# Nitride-to-oxide nucleation ratio from the work of adhesion

## Setting and conventions

Si$_{1-x}$Ge$_x$ with 25 atomic percent Ge is deposited at 650 °C. A nitride spacer and an oxide isolation surface lie side by side under the same gas. Wanted: the ratio of the rates at which SiGe nucleates on them.

Symbols:

- $\gamma$: free energy per area of the SiGe–gas surface, taken as isotropic.
- $\gamma_s$: free energy per area of the dielectric–gas surface.
- $\gamma_i$: free energy per area of the SiGe–dielectric interface.
- $g>0$: free energy released per volume of SiGe formed from the gas. With $\Delta\mu$ the release per atom and $\Omega$ the volume per atom, $g=\Delta\mu/\Omega$.
- $W_{\rm adh}=\gamma+\gamma_s-\gamma_i$: work per area to separate the interface into two free surfaces.
- $w=W_{\rm adh}/\gamma$, with $0<w<2$.
- $J$: nuclei formed per area and time, $J=J_0\,e^{-\Delta G^*/kT}$, where $\Delta G^*$ is the nucleation barrier.

Creating a unit area of interface uses up a unit area of free dielectric. The net cost is
$$\gamma_i-\gamma_s=\gamma-W_{\rm adh}=\gamma(1-w).$$

**Reference barrier.** A free sphere of radius $R$ has
$$G_{\rm sph}(R)=4\pi\gamma R^2-\tfrac{4\pi}{3}gR^3 .$$
Its derivative $8\pi\gamma R-4\pi gR^2$ is positive below $r=2\gamma/g$ and negative above. The maximum is
$$\Delta G_{\rm hom}=G_{\rm sph}(r)=\tfrac{4\pi}{3}\gamma r^2=\frac{16\pi\gamma^3}{3g^2}.$$

## Result

$$\Delta G^*(w)=f(w)\,\Delta G_{\rm hom},\qquad f(w)=\frac{(1+w)(2-w)^2}{4}.$$

For equal prefactors $J_0$, and the same $\gamma$, $g$ and $T$ on both dielectrics,
$$\ln\frac{J_{\rm nitride}}{J_{\rm oxide}}=\frac{\Delta G_{\rm hom}}{kT}\,\bigl[f(w_{\rm oxide})-f(w_{\rm nitride})\bigr].$$

## Route A: best shape first, then size

No contact angle is introduced. The nucleus is a spherical cap of curvature radius $R$ and height $h=tR$, with $0<t\le 2$.

**Step 1. Geometry.** A slice at depth $z$ below the apex has area $\pi(2Rz-z^2)$. Integration from $0$ to $tR$ gives the volume
$$V=\tfrac{\pi}{3}R^3t^2(3-t).$$
The free surface is a spherical zone of area $2\pi R^2t$. The contact disc is the slice at $z=tR$, of area $\pi R^2t(2-t)$.

**Step 2. Surface cost.**
$$S=2\pi\gamma R^2t+\gamma(1-w)\pi R^2t(2-t)=\pi\gamma R^2\,t\,\bigl[2(2-w)-(1-w)t\bigr].$$
The total free energy is $G=S-gV$.

**Step 3. Best shape at fixed volume.** At fixed $V$, $R^2\propto[t^2(3-t)]^{-2/3}$. Hence $S$ is proportional to
$$\varphi(t)=\frac{t\,[2(2-w)-(1-w)t]}{[t^2(3-t)]^{2/3}} .$$
Its logarithmic derivative is
$$\frac{\varphi'}{\varphi}=-\frac{1-w}{2(2-w)-(1-w)t}-\frac{1}{3t}+\frac{2}{3(3-t)} .$$
The last two terms combine to $(t-1)/[t(3-t)]$. Over the common denominator the numerator is
$$-(1-w)t(3-t)+(t-1)[2(2-w)-(1-w)t]=2t-2(2-w),$$
since the terms in $t^2$ cancel. Therefore
$$\frac{\varphi'}{\varphi}=\frac{2\,[t-(2-w)]}{t(3-t)\,[2(2-w)-(1-w)t]} .$$
The bracket in the denominator is linear in $t$. It equals $2(2-w)>0$ at $t=0$ and $2$ at $t=2$, so it is positive in between. Thus $\varphi$ falls for $t<2-w$ and rises for $t>2-w$. The cap of least energy at any given volume has
$$t=2-w .$$

**Step 4. Energy along the best shapes.** Insert $t=2-w$. Then $3-t=1+w$, and
$$2(2-w)-(1-w)(2-w)=(2-w)(1+w).$$
So
$$S=\pi\gamma R^2(2-w)^2(1+w),\qquad V=\tfrac{\pi}{3}R^3(2-w)^2(1+w),$$
and
$$G=\frac{(1+w)(2-w)^2}{4}\left[4\pi\gamma R^2-\tfrac{4\pi}{3}gR^3\right]=f(w)\,G_{\rm sph}(R).$$

**Step 5. Barrier.** Since $f>0$ does not depend on $R$, the maximum lies at $R=r$ and equals $f(w)\Delta G_{\rm hom}$. Let $V^*$ be the volume there. A cap that grows continuously from zero volume to beyond $V^*$ must pass through $V^*$. By step 3, its energy at that moment is at least $f(w)\Delta G_{\rm hom}$. The path of best shapes attains this bound. Hence
$$\Delta G^*=f(w)\,\Delta G_{\rm hom}.$$

**Step 6. Rates.** For each dielectric,
$$\ln J=\ln J_0-\frac{\Delta G_{\rm hom}}{kT}f(w).$$
Subtract the oxide equation from the nitride equation. The equal $\ln J_0$ cancel, which gives the stated ratio.

## Route B: switch the adhesion on

No cap volume and no cap surface area are needed. The critical nucleus is followed while $W_{\rm adh}$ grows from zero at fixed $\gamma$ and $g$.

**Step 1. Local equilibrium.** The critical nucleus is a stationary state of $G$. Two independent virtual displacements fix it.

*Free surface.* Move an element $dA$ of a spherical surface outward by $\delta n$. Its area grows by $(2/R)\,\delta n\,dA$, and the volume grows by $\delta n\,dA$. Stationarity requires
$$\frac{2\gamma}{R}=g\quad\Rightarrow\quad R=r .$$
The radius of curvature does not depend on adhesion.

*Contact line.* Let $\theta$ be the contact angle measured through the nucleus. Advance the line by $\delta\ell$. Per length of line, the interface grows by $\delta\ell$, the free dielectric shrinks by $\delta\ell$, and the free SiGe surface grows by $\cos\theta\,\delta\ell$. Stationarity requires
$$\gamma_i-\gamma_s+\gamma\cos\theta=0\quad\Rightarrow\quad\cos\theta=w-1 .$$

**Step 2. Contact area.** The contact disc has radius $r\sin\theta$. Its area is
$$A_c=\pi r^2(1-\cos^2\theta)=\pi r^2\bigl[1-(w-1)^2\bigr]=\pi r^2\,w(2-w).$$

**Step 3. Slope of the barrier.** Let $q$ stand for the shape parameters and $q^*(W_{\rm adh})$ for their critical values. Then
$$\frac{d\,\Delta G^*}{dW_{\rm adh}}=\left.\frac{\partial G}{\partial W_{\rm adh}}\right|_{q^*}+\left.\frac{\partial G}{\partial q}\right|_{q^*}\!\cdot\frac{dq^*}{dW_{\rm adh}} .$$
The second term vanishes, because $q^*$ is stationary. At fixed shape, $W_{\rm adh}$ enters $G$ through the term $(\gamma-W_{\rm adh})A_c$. Therefore
$$\frac{d\,\Delta G^*}{dW_{\rm adh}}=-A_c,\qquad \frac{d\,\Delta G^*}{dw}=-\pi\gamma r^2\,w(2-w).$$

**Step 4. Starting value.** As $w\to0$, $\cos\theta\to-1$ and $A_c\to0$. The nucleus becomes a full sphere of radius $r$, so $\Delta G^*\to\Delta G_{\rm hom}=\tfrac{4\pi}{3}\gamma r^2$.

**Step 5. Integration.**
$$\Delta G^*(w)=\Delta G_{\rm hom}-\pi\gamma r^2\int_0^w u(2-u)\,du=\Delta G_{\rm hom}-\pi\gamma r^2\left(w^2-\frac{w^3}{3}\right).$$
Divide by $\Delta G_{\rm hom}$:
$$\frac{\Delta G^*}{\Delta G_{\rm hom}}=1-\frac34w^2+\frac14w^3=\frac{(1+w)(2-w)^2}{4}=f(w).$$
The last factorisation follows from $(1+w)(4-4w+w^2)=4-3w^2+w^3$.

**Step 6. Rates.** The integral can be taken directly between the two dielectrics:
$$\Delta G^*_{\rm oxide}-\Delta G^*_{\rm nitride}=\pi\gamma r^2\int_{w_{\rm oxide}}^{w_{\rm nitride}}u(2-u)\,du=\Delta G_{\rm hom}\,[f(w_{\rm oxide})-f(w_{\rm nitride})].$$
With equal $J_0$, division by $kT$ gives $\ln(J_{\rm nitride}/J_{\rm oxide})$. The logarithm of the rate ratio is thus the contact area integrated over the adhesion gap, in units of $kT$.

## What each route assumes

**Both routes**

- Continuum energies: $\gamma$, $g$ and $W_{\rm adh}$ do not depend on the size of the nucleus.
- Isotropic $\gamma$, so the free surface is part of a sphere.
- A flat, uniform dielectric under the nucleus, and no energy assigned to the contact line.
- The same $\gamma$, $g$ and $T$ on nitride and oxide. Any strain energy per volume is included in $g$ and is equal on both.
- $0<w<2$ on both surfaces.
- $J=J_0e^{-\Delta G^*/kT}$ with equal $J_0$. If the prefactors differ, the subtraction leaves the extra term $\ln(J_{0,\rm nitride}/J_{0,\rm oxide})$ on the right.

**Route A alone**

- Growth passes through spherical caps of continuously changing volume. Within this family the route proves that the stationary state is the lowest pass.
- It needs the volume and areas of a cap, but no contact angle and no local balance at the contact line.

**Route B alone**

- The critical nucleus is identified with the stationary state. That this state is the lowest pass is taken as a premise.
- The critical shape varies smoothly with $w$, and the barrier is continuous as $w\to0$.
- It needs the sphere as a starting value and the contact area along the way.

## Consequences

**Direction.** From route B, $f'(w)=-\tfrac34w(2-w)<0$ for $0<w<2$. Under equal prefactors, the dielectric with the larger work of adhesion nucleates faster.

**Adhesion gap.** Put $m=(w_{\rm nitride}+w_{\rm oxide})/2$ and $\delta=w_{\rm nitride}-w_{\rm oxide}$. Since $f$ is a cubic, its expansion about $m$ terminates:
$$f(w_{\rm oxide})-f(w_{\rm nitride})=\frac34m(2-m)\,\delta-\frac{\delta^3}{16}.$$
Because $m(2-m)=1-(m-1)^2$, a given gap $\delta>0$ has its largest effect when centred on $m=1$, that is, on a contact angle of a right angle.

**Areas.** At constant rates, the expected number of nuclei is $J$ times area times duration. Equal expected numbers on both surfaces require an oxide area $J_{\rm nitride}/J_{\rm oxide}$ times the nitride area.

## Worked model

The following parameters are assumed for a model SiGe nucleus:

- $\gamma=$ 1.0 J/m²
- $\Omega=$ 0.02 nm³
- $\Delta\mu=$ 0.5 eV per atom
- $W_{\rm adh}=$ 0.8 J/m² on the oxide
- $W_{\rm adh}=$ 0.9 J/m² on the nitride

All numbers below are results of this model.

At $T=$ 923.15 K, $kT=$ 0.0796 eV. The critical radius is $r=$ 0.499 nm. The reference barrier is $\Delta G_{\rm hom}=$ 6.52 eV, or 81.9 in units of $kT$.

| Quantity | Oxide | Nitride |
|---|---|---|
| $w$ | 0.800 | 0.900 |
| contact angle (degrees) | 102 | 95.7 |
| $f(w)$ | 0.648 | 0.575 |
| $\Delta G^*$ (eV) | 4.22 | 3.75 |
| $\Delta G^*/kT$ | 53.1 | 47.1 |

The difference of the last row gives
$\ln(J_{\rm nitride}/J_{\rm oxide})=$ 6.00, so the rate ratio is 404.

Step 6 of route A, the subtraction of the two rate equations, is plotted here as the rate ratio against the work of adhesion on the nitride for three values of $\Delta\mu$, with the oxide value held at 0.8 J/m² and $\gamma$, $\Omega$ and $T$ as above. From 1 at equal adhesion the ratio rises almost exponentially, and the rise is steeper for smaller $\Delta\mu$.

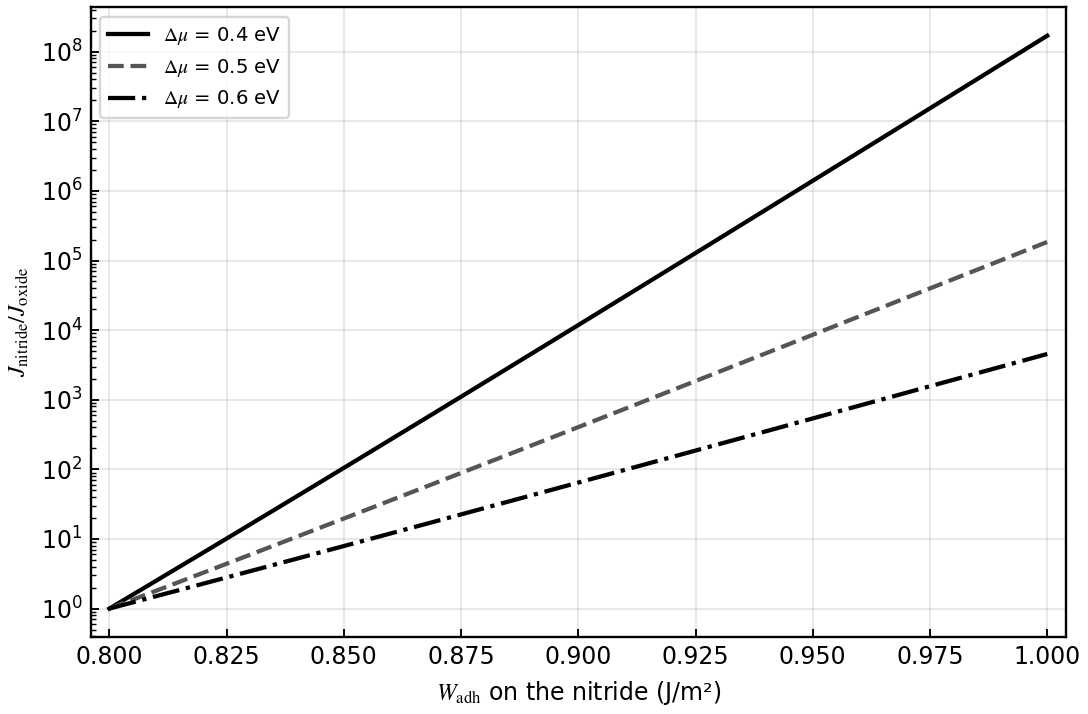

## Problems

**1. Adhesion gap for a tenfold ratio.** Keep the oxide value of $W_{\rm adh}$. By how much must the nitride value exceed it for $J_{\rm nitride}/J_{\rm oxide}=10$?

*Solution.* Solve
$$\frac{\Delta G_{\rm hom}}{kT}\,[f(w_{\rm oxide})-f(w_{\rm oxide}+\delta)]=\ln 10 .$$
The root is $\delta=$ 0.0387. The required excess is $\gamma\delta=$ 0.0387 J/m².

**2. Doubling the HCl pressure.** The film forms by
$$(1-x)\,\mathrm{SiH_2Cl_2}+x\,\mathrm{GeH_4}\rightarrow \mathrm{Si}_{1-x}\mathrm{Ge}_x+2(1-x)\,\mathrm{HCl}+2x\,\mathrm{H_2}.$$
Treat the gases as ideal. Hold $T$, $x$, $\gamma$, both works of adhesion, $J_0$ and the other partial pressures fixed. What happens to the nucleation ratio when $p_{\rm HCl}$ doubles?

*Solution.* Each HCl molecule formed gains chemical potential $kT\ln2$. There are $2(1-x)$ of them per film atom, so
$$\Delta\mu'=\Delta\mu-2(1-x)\,kT\ln2 .$$
This gives $\Delta\mu'=$ 0.417 eV. Since $\Delta G_{\rm hom}\propto\Delta\mu^{-2}$,
$$\ln\frac{J'_{\rm nitride}}{J'_{\rm oxide}}=\left(\frac{\Delta\mu}{\Delta\mu'}\right)^2\ln\frac{J_{\rm nitride}}{J_{\rm oxide}} .$$
The logarithm becomes 8.62, and the ratio becomes 5530. The nitride rate itself is multiplied by 1.23 × 10⁻⁹. Nucleation falls on both dielectrics, and it falls by the larger factor on the oxide, which has the larger $f$.